# Long-time tail of the velocity autocorrelation function: limits and scaling

## 1. Definitions and model

I consider one tagged particle in an unbounded fluid in classical equilibrium at temperature $T$. The fluid is Newtonian and incompressible, with mass density $\rho$, shear viscosity $\eta$ and kinematic viscosity $\nu=\eta/\rho$. Its flow obeys the linearised Navier–Stokes equation. I define the velocity autocorrelation function and its transforms by

$$C(t)=\langle v_x(t)v_x(0)\rangle,\qquad \hat C(s)=\int_0^\infty e^{-st}C(t)\,dt,\qquad D(\omega)=\hat C(-i\omega).$$

By the Green–Kubo relation the diffusion coefficient is $D=\hat C(0)$, provided the integral converges. Complex powers are taken on the principal branch, cut along the negative real axis.

In three dimensions the particle is a rigid no-slip sphere of radius $a$, density $\rho_p$ and mass $m$, which displaces a fluid mass $m_f$. I abbreviate

$$\zeta=6\pi\eta a,\qquad D_0=\frac{k_BT}{\zeta},\qquad M=m+\frac{m_f}{2},\qquad \tau_f=\frac{a^2}{\nu},\qquad \tau_p=\frac{M}{\zeta}.$$

Here $\tau_f$ is the time in which shear diffuses over one radius, and $\tau_p$ is the time in which the steady Stokes friction $\zeta$ stops the mass $M$.

My model of a micrometre silica sphere in water, such as a particle in a wafer rinse bath, has $a$ = 0.5 µm and $T$ = 300 K. I assume the round values $\rho_p$ = 2000 kg/m³, $\rho$ = 1000 kg/m³ and $\eta$ = 0.001 Pa s. All numbers below belong to this model. Its basic scales are $\nu$ = 1.00 × 10⁻⁶ m²/s, $D_0$ = 0.439 µm²/s, $\tau_f$ = 250 ns and $\tau_p$ = 139 ns.

## 2. Dimensional analysis

The seven quantities $C$, $t$, $k_BT$, $\rho$, $\nu$, $a$ and $m$ involve three dimensions: mass, length and time. Buckingham's theorem leaves four dimensionless groups, which I arrange as

$$C(t)=\frac{D_0}{\tau_f}\,\Phi(\theta,\mu,\epsilon),\qquad \frac{D_0}{\tau_f}=\frac{k_BT}{6\pi\rho a^3},\tag{1}$$

$$\theta=\frac{t}{\tau_f},\qquad \mu=\frac{\tau_p}{\tau_f}=\frac19\left(1+\frac{2\rho_p}{\rho}\right),\qquad \epsilon=\frac{D_0}{\nu}=\frac{k_BT}{6\pi\rho\nu^2a}.$$

The inertia parameter $\mu$ is fixed by the density ratio, whatever the radius. The parameter $\epsilon$ compares the diffusion of the particle with the diffusion of momentum. The model has $\mu$ = 0.556 and $\epsilon$ = 4.39 × 10⁻⁷.

Suppose that $\Phi$ has a finite limit as $\epsilon\to0$ and decays at late times as $\theta^{-\lambda}$. Equation (1) then gives $C\propto a^{2\lambda-3}$ at fixed $t$ and $\mu$. If the late decay is independent of the radius, $\lambda=3/2$. In $d$ dimensions the prefactor is proportional to $k_BT/(\rho a^d)$, and the same argument gives

$$C(t)\propto\frac{k_BT}{\rho\,(\nu t)^{d/2}}.$$

To obtain the coefficient and the dependence on $\epsilon$, and to check the supposed independence of the radius, I turn to the dynamics.

## 3. The amplitude from mode coupling

Let $\mathbf R(t)$ be the position of the particle, $n(\mathbf r,t)=\delta(\mathbf r-\mathbf R(t))$ the tagged density and $\mathbf u(\mathbf r,t)$ the flow field. I adopt three premises for $t\gg\tau_f,\tau_p$.

1. The slowly decaying part of the particle's velocity is the flow velocity at its position, $\mathbf v=\int n\,\mathbf u\,d^dr$.
2. The average of two densities and two flow fields factorises into a density correlation times a flow correlation.
3. The tagged density diffuses with a constant $D$, so that $\langle e^{i\mathbf k\cdot[\mathbf R(t)-\mathbf R(0)]}\rangle=e^{-Dk^2t}$.

Incompressibility leaves $d-1$ flow components transverse to each wave vector $\mathbf k$. Equipartition of the kinetic energy $\frac12\rho\int u^2\,d^dr$ gives each of them the spectral weight $k_BT/\rho$. Under the linearised Navier–Stokes equation each decays at the rate $\nu k^2$. Hence

$$\int d^dr\,e^{-i\mathbf k\cdot\mathbf r}\langle u_x(\mathbf r,t)u_x(\mathbf 0,0)\rangle=\frac{k_BT}{\rho}\left(1-\frac{k_x^2}{k^2}\right)e^{-\nu k^2t}.$$

By premises 1 and 2, $C$ is the integral over wave vectors of this function times the density correlation of premise 3:

$$C(t)\simeq\frac{k_BT}{\rho}\int\frac{d^dk}{(2\pi)^d}\left(1-\frac{k_x^2}{k^2}\right)e^{-(\nu+D)k^2t}.\tag{2}$$

The angular average of $k_x^2/k^2$ is $1/d$, because the $d$ Cartesian directions are equivalent. The remaining Gaussian separates into $d$ factors, each equal to $[4\pi(\nu+D)t]^{-1/2}$. The result is the tail

$$C_{\rm tail}(t)=\frac{d-1}{d}\,\frac{k_BT}{\rho}\,\big[4\pi(\nu+D)t\big]^{-d/2}\equiv A_d\,t^{-d/2}.\tag{3}$$

The integral draws its weight from $k\sim[(\nu+D)t]^{-1/2}$. For $t\gg\tau_f$ these wave numbers satisfy $ka\ll1$, which is consistent with the point coupling of premise 1. The mass of the particle is absent from (3), and its radius enters through $D$ alone.

## 4. The dimension and the ratio $D/\nu$

**Dimension.** For $d=1$ there is no transverse direction, and the amplitude vanishes. For $d=2$, with $\rho$ a mass per area, the tail contributes

$$\int_{t_1}^{t_2}C_{\rm tail}\,dt=\frac{k_BT}{8\pi\rho(\nu+D)}\ln\frac{t_2}{t_1}$$

to the Green–Kubo integral. This grows without bound as $t_2\to\infty$, so the premises contradict a finite constant $D$ in two dimensions. For $d>2$ the integral converges, and the part still missing at time $t$ is

$$\int_t^\infty C_{\rm tail}\,dt'=\frac{A_d\,t^{1-d/2}}{d/2-1}.\tag{4}$$

The boundary between the divergent and the convergent case is therefore $d=2$. From here on I take $d=3$ unless I write $d$ explicitly.

**Ratio of diffusivities.** With the Stokes–Einstein value $D=D_0$ the amplitude is

$$A_3=\frac{k_BT}{12\rho(\pi\nu)^{3/2}}\,(1+\epsilon)^{-3/2}.$$

For $\epsilon\ll1$ the last factor is $1-\frac32\epsilon+O(\epsilon^2)$, and the spreading of momentum sets the amplitude. For $\epsilon\gg1$ it is $\epsilon^{-3/2}[1-3/(2\epsilon)+O(\epsilon^{-2})]$, so that $D$ replaces $\nu$ in the leading term.

The crossover $\epsilon=1$ corresponds to a radius $a=\ell$, where $\ell=k_BT/(6\pi\rho\nu^2)$ and $\epsilon=\ell/a$. The model has $\ell$ = 2.20 × 10⁻¹³ m, far below its radius. The motion of the sphere lowers the amplitude by the fraction $\frac32\epsilon$ = 6.59 × 10⁻⁷, and I set $\epsilon=0$ in the next three sections.

## 5. The sphere at all times

To find where the tail begins I need a result that keeps the size and the mass of the sphere. For a no-slip sphere in small-amplitude motion through an unbounded incompressible fluid, the Stokes–Boussinesq law gives the friction

$$\hat\zeta(s)=\zeta\left(1+\sqrt{s\tau_f}\right)+\tfrac12m_fs.$$

The boundary condition is imposed at a fixed position of the sphere, which corresponds to $\epsilon\to0$. The classical fluctuation–dissipation theorem makes $\hat C$ equal to $k_BT$ times the admittance $1/(ms+\hat\zeta)$. With $z=s\tau_f$ this reads

$$\hat C(s)=\frac{D_0}{1+\sqrt z+\mu z}.\tag{5}$$

At $s=0$ I recover $D=D_0$.

As a quadratic in $\sqrt z$, the denominator has two roots with sum $-1/\mu$ and product $1/\mu$. Both roots thus have negative real parts, whereas $\mathrm{Re}\sqrt z\ge0$ on the principal sheet. There are no poles on that sheet, and I can wrap the inversion contour around the cut. On its two sides $z=-x$ and $\sqrt z=\pm i\sqrt x$, and the discontinuity gives

$$\Phi(\theta)=\frac1\pi\int_0^\infty\frac{\sqrt x\;e^{-x\theta}}{(1-\mu x)^2+x}\,dx.\tag{6}$$

This is a sum of decaying exponentials with positive weights. For every $\mu$, therefore, $C(t)$ is positive and decreases monotonically.

## 6. Short and long times

**Short times.** For large $z$ the transform (5) has the expansion

$$\frac{\hat C}{D_0}=\frac1{\mu z}-\frac1{\mu^2z^{3/2}}+\frac{1-\mu}{\mu^3z^2}+\dots$$

Each power $z^{-\lambda}$ inverts to $\theta^{\lambda-1}/\Gamma(\lambda)$. Since $D_0/(\mu\tau_f)=k_BT/M$, I obtain

$$C(t)=\frac{k_BT}{M}\left[1-\frac2\mu\sqrt{\frac\theta\pi}+\frac{1-\mu}{\mu^2}\,\theta+O(\theta^{3/2})\right].\tag{7}$$

The initial value $C(0^+)=k_BT/M$ contains the added mass $m_f/2$, because an incompressible fluid follows the sphere without delay. In the model $\sqrt{k_BT/M}$ = 1.78 mm/s. The initial decay goes as $\sqrt t$ and comes from the $\sqrt z$ term of the friction.

**Long times.** For large $\theta$ the exponential in (6) selects small $x$, where

$$\frac1{(1-\mu x)^2+x}=1+(2\mu-1)x+(1-\mu)(1-3\mu)x^2+\dots$$

Watson's lemma allows me to integrate term by term, using $\int_0^\infty x^{j+1/2}e^{-x\theta}dx=\Gamma(j+\frac32)\,\theta^{-j-3/2}$. The asymptotic series is

$$\Phi=\frac{\theta^{-3/2}}{2\sqrt\pi}\left[1+\frac{3(2\mu-1)}{2\theta}+\frac{15(1-\mu)(1-3\mu)}{4\theta^2}+O(\theta^{-3})\right].\tag{8}$$

Restoring the units in the leading term gives

$$\frac{k_BT}{6\pi\rho a^3}\,\frac{1}{2\sqrt\pi}\left(\frac{a^2}{\nu t}\right)^{3/2}=\frac23\,\frac{k_BT}{\rho}\,(4\pi\nu t)^{-3/2}.$$

This is (3) at $d=3$ and $\epsilon=0$, now obtained without the factorisation premise. The radius cancels, as I supposed in the dimensional argument, and the mass of the sphere first appears at relative order $1/\theta$.

**Crossover.** I define $t_\times$ as the time at which the extrapolated tail equals the initial value $k_BT/M$. Equating the leading terms of (7) and (8) gives

$$t_\times=\tau_f\left(\frac{\mu}{2\sqrt\pi}\right)^{2/3},$$

which is 72.7 ns in the model. Quadrature of (6) shows the passage from one regime to the other:

| $\theta$ | $t$ (µs) | $C/C(0^+)$ | $C/C_{\rm tail}$ |
|---|---|---|---|
| 0.01 | 0.00250 | 0.812 | 0.00518 |
| 0.1 | 0.0250 | 0.503 | 0.102 |
| 1 | 0.250 | 0.110 | 0.700 |
| 10 | 2.50 | 0.00498 | 1.005 |
| 100 | 25 | 1.57 × 10⁻⁴ | 1.002 |

In the last two rows the tail reproduces $C$ to better than one per cent, and $C$ has fallen below one per cent of its initial value. At the time of the last row, (3) gives $C_{\rm tail}$ = 4.96 × 10⁻¹⁰ m²/s².

## 7. Light and heavy spheres

**Light spheres.** As $\rho_p/\rho\to0$ the added mass remains and $\mu\to1/9$. No choice of densities therefore reaches the limit $\mu\to0$. At $\mu=1/9$ the bracket in (8) begins as $1-7/(6\theta)$.

**Change of sign.** The first correction in (8) vanishes at $\mu=1/2$, that is, at $\rho_p/\rho=7/4$. The denominator in (6) equals $1+(2\mu-1)(-x)+\mu^2x^2$, and replacing it by 1 gives the pure tail. For $\mu\le1/2$ it exceeds 1 at all $x>0$, so $C$ lies below the tail at all times.

For $\mu>1/2$ the correlation approaches the tail from above. The denominator then has the minimum $(4\mu-1)/(4\mu^2)$ at $x=(2\mu-1)/(2\mu^2)$, which bounds the overshoot:

$$\frac{C(t)}{C_{\rm tail}(t)}\le\frac{4\mu^2}{4\mu-1}.$$

The model lies slightly above $\mu=1/2$, and its bound is 1.010. Its coefficients of $1/\theta$ and $1/\theta^2$ in (8) are 0.167 and −1.11. The second correction is thus larger in magnitude than the first until $\theta$ = 6.67, and I need both to describe the approach to the tail.

**Heavy spheres.** For $\mu\gg1$ I hold $y=t/\tau_p$ fixed and use $p=s\tau_p$. Equation (5) becomes

$$\frac{\hat C}{D_0}=\frac1{1+p+\sqrt{p/\mu}}=\frac1{1+p}-\frac1{\sqrt\mu}\,\frac{\sqrt p}{(1+p)^2}+O(\mu^{-1}).$$

The second term inverts to Kummer's confluent hypergeometric function:

$$C=\frac{k_BT}{M}\left[e^{-y}-\frac{G(y)}{\sqrt\mu}+O(\mu^{-1})\right],\qquad G(y)=2\sqrt{\frac y\pi}\;{}_1F_1\!\left(2;\tfrac32;-y\right).$$

The leading term is the exponential of the Langevin equation without memory. At large $y$ the correction behaves as $G\simeq-y^{-3/2}/(2\sqrt\pi)$, which reproduces the leading term of (8). The limits therefore do not commute: taking $\mu\to\infty$ first leaves an exponential, while taking $t\to\infty$ first leaves the power law.

The exponential and the leading tail are equal at the larger root $y_*$ of

$$y_*-\tfrac32\ln y_*=\Lambda,\qquad \Lambda=\tfrac12\ln(4\pi\mu).$$

One iteration gives $y_*\simeq\Lambda+\frac32\ln\Lambda$ for large $\Lambda$. Measured in units of $\tau_p$, the exponential stage lengthens logarithmically with $\mu$. For an assumed comparison value $\mu$ = 100, the root is $y_*$ = 6.34. The model sphere has $\mu<1$ and lies outside this regime.

Compared with the tail $\theta^{-3/2}/(2\sqrt\pi)$, the full result (6) depends on the mass at early times but joins the same line at late times, as the figure shows for a light sphere ($\mu=1/9$), the model sphere ($\mu$ = 0.556) and a heavy sphere ($\mu$ = 100). The first two approach the tail once $\theta$ exceeds order one. The heavy sphere stays near its initial value $\Phi=1/\mu$ for much longer, rises above the falling tail line during its exponential stage, and returns to it only beyond $t=y_*\tau_p$.

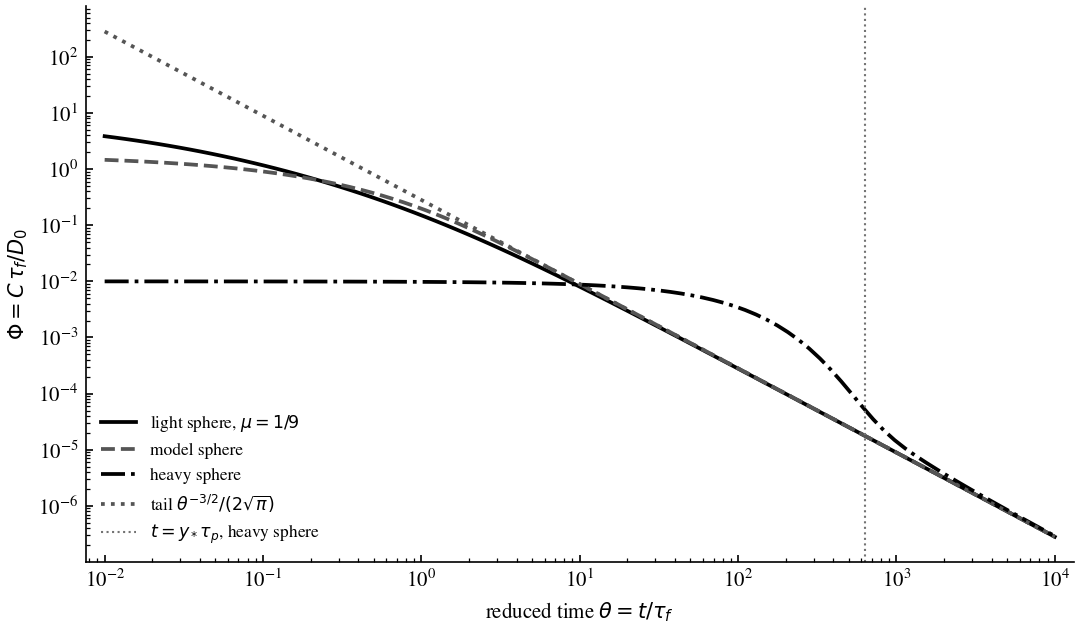

## 8. The cusp and the approach to diffusion

I write $D(\omega)-D=\int_0^\infty C(t)(e^{i\omega t}-1)\,dt$. For $2<d<4$ and $\omega\to0$ this integral is dominated by times of order $1/|\omega|$, so I may replace $C$ by its tail. An integration by parts gives

$$\int_0^\infty t^{-d/2}(e^{-st}-1)\,dt=\Gamma\!\left(1-\tfrac d2\right)s^{d/2-1}.$$

In three dimensions $\Gamma(-\frac12)=-2\sqrt\pi$. Setting $s=-i\omega$ and taking the real part, I find

$$\mathrm{Re}\,D(\omega)\simeq D-A_3\sqrt{2\pi|\omega|}.\tag{9}$$

The spectrum has a square-root cusp at zero frequency, with a coefficient fixed by the tail amplitude.

For the sphere at $\epsilon=0$ and $\omega>0$, I introduce $w=\sqrt{\omega\tau_f/2}$. This is the ratio of the radius to the viscous penetration depth $\sqrt{2\nu/\omega}$. Then $\sqrt z=(1-i)w$, and (5) gives

$$\frac{\mathrm{Re}\,D(\omega)}{D_0}=\frac{1+w}{(1+w)^2+(w+2\mu w^2)^2}.\tag{10}$$

Its two limits are

$$1-w+2(1-2\mu)w^3+O(w^4)\qquad(w\to0),$$

$$\frac1{4\mu^2w^3}\left[1+\frac{1-1/\mu}{w}+O(w^{-2})\right]\qquad(w\to\infty).$$

The term $-w$ agrees with (9), since $D_0w=A_3\sqrt{2\pi\omega}$ at $\epsilon=0$. There is no term in $w^2$, so the mass first enters the real part at order $\omega^{3/2}$. For $\mu$ of order one the crossover lies at $w\sim1$, and in the model $w=1$ corresponds to $\omega/2\pi$ = 1.27 MHz.

At $\omega/2\pi$ = 10 kHz, equation (10) puts the spectrum 8.87 % below $D_0$, and the cusp term alone gives 8.86 %. If I drop $\sqrt z$ from (5), the spectrum becomes the Lorentzian $D_0/(1+\omega^2\tau_p^2)$, which lies 0.00761 % below $D_0$ at that frequency. The memory term thus accounts for nearly the whole decrease.

In the time domain, (4) gives the slope of the mean-square displacement:

$$\frac12\frac{d\langle\Delta x^2\rangle}{dt}=\int_0^tC\,dt'=D_0\left[1-\frac1{\sqrt{\pi\theta}}+O(\theta^{-3/2})\right].$$

The relative deficit falls to a small value $\delta$ at $t=\tau_f/(\pi\delta^2)$. For $\delta$ = 0.01 this takes 0.796 ms in the model, which is 5730 times $\tau_p$.

## 9. Finite sound speed and finite volume

**Sound.** I now give the fluid a sound speed $c_s$. As a further premise, I take the longitudinal flow correlation to be $(k_BT/\rho)\,e^{-\nu_sk^2t}\cos(c_skt)$, with a damping coefficient $\nu_s$. It enters (2) with the weight $k_x^2/k^2$, whose angular average is $1/3$. With $g=\nu_s+D$, the radial integral gives

$$C_{\rm sound}=\frac{k_BT}{3\rho}\,(4\pi gt)^{-3/2}\left(1-\frac{2t}{\tau_c}\right)e^{-t/\tau_c},\qquad \tau_c=\frac{4g}{c_s^2}.$$

Within the point coupling of (2), this term decays exponentially and leaves the amplitude of the tail unchanged.

For the sphere I take incompressibility to mean that $t$ is long compared with the sound crossing time $\tau_s=a/c_s$. The short-time law (7) then refers to $\tau_s\ll t\ll\tau_f$ when $\mu$ is of order one. For an assumed sound speed $c_s$ = 1500 m/s, the ratio $\tau_s/\tau_f=\nu/(c_sa)$ is 0.00133 in the model, and it reaches one at a radius of 0.667 nm.

**Volume.** Next I put the incompressible fluid in a periodic cube of side $L\gg a$ with zero total momentum. The integral in (2) becomes $L^{-3}$ times a sum over $\mathbf k=2\pi\mathbf n/L$, with integer vectors $\mathbf n\ne\mathbf 0$. Cubic symmetry preserves the factor $2/3$ on every shell of equal $|\mathbf n|$, so

$$C_L=\frac{2k_BT}{3\rho L^3}\left[\Big(\sum_{n=-\infty}^{\infty}e^{-n^2\sigma}\Big)^3-1\right],\qquad \sigma=\frac t{\tau_L},\qquad \tau_L=\frac{L^2}{4\pi^2(\nu+D)}.$$

For small $\sigma$, Poisson summation turns the sum into $\sqrt{\pi/\sigma}\,(1+2e^{-\pi^2/\sigma}+\dots)$. In these variables the tail is $(2k_BT/3\rho L^3)(\pi/\sigma)^{3/2}$, and therefore

$$\frac{C_L}{C_{\rm tail}}=1-\left(\frac\sigma\pi\right)^{3/2}+6e^{-\pi^2/\sigma}+\dots$$

The leading correction is the missing $\mathbf k=\mathbf 0$ mode. For large $\sigma$, the six vectors with $|\mathbf n|^2=1$ and the twelve with $|\mathbf n|^2=2$ give

$$C_L=\frac{4k_BT}{\rho L^3}\,e^{-\sigma}\left(1+2e^{-\sigma}+\dots\right).$$

The power law thus turns into an exponential near $\tau_L$. This decay makes $D(\omega)$ analytic for $|\omega|<1/\tau_L$, so the cusp is rounded on that scale. For an assumed side $L$ = 1 mm, I find $\tau_L$ = 25.3 ms and a rounding frequency $1/(2\pi\tau_L)$ = 6.28 Hz. The missing mode lowers the tail by the fraction $\delta$ at $t=\pi\delta^{2/3}\tau_L$, which is 3.69 ms for $\delta$ = 0.01.

## 10. The order of the scales

For the model's values $a$ = 0.5 µm and $L$ = 1 mm, the crossover times fall in the order of the table. The dependences on size hold at fixed material parameters and for $\epsilon\ll1$.

| Scale | Meaning | Dependence on size | Value (s) |
|---|---|---|---|
| $\tau_s$ | sound crosses one radius | $a$ | 3.33 × 10⁻¹⁰ |
| $t_\times$ | extrapolated tail equals $k_BT/M$ | $a^2$ | 7.27 × 10⁻⁸ |
| $\tau_p$ | Stokes friction stops the mass $M$ | $a^2$ | 1.39 × 10⁻⁷ |
| $\tau_f$ | shear diffuses over one radius | $a^2$ | 2.50 × 10⁻⁷ |
| $\tau_L$ | slowest shear mode of the box decays | $L^2$ | 0.0253 |

Doubling the radius multiplies $t_\times$, $\tau_p$ and $\tau_f$ by four and divides $C(0^+)$ by eight. It leaves the tail unchanged up to the correction of order $\epsilon$, so a larger sphere joins the same curve at a later time.

For $\mu$ of order one, the premises place the $t^{-3/2}$ law in the window $\tau_f\ll t\ll\tau_L$ and the square-root cusp in the window $1/\tau_L\ll\omega\ll1/\tau_f$. At $\epsilon=0$ the ratio of the two limits is $\tau_L/\tau_f=(L/2\pi a)^2$, independent of viscosity, density and temperature. For the model sphere in its box, the two limits are 5.0 decades apart.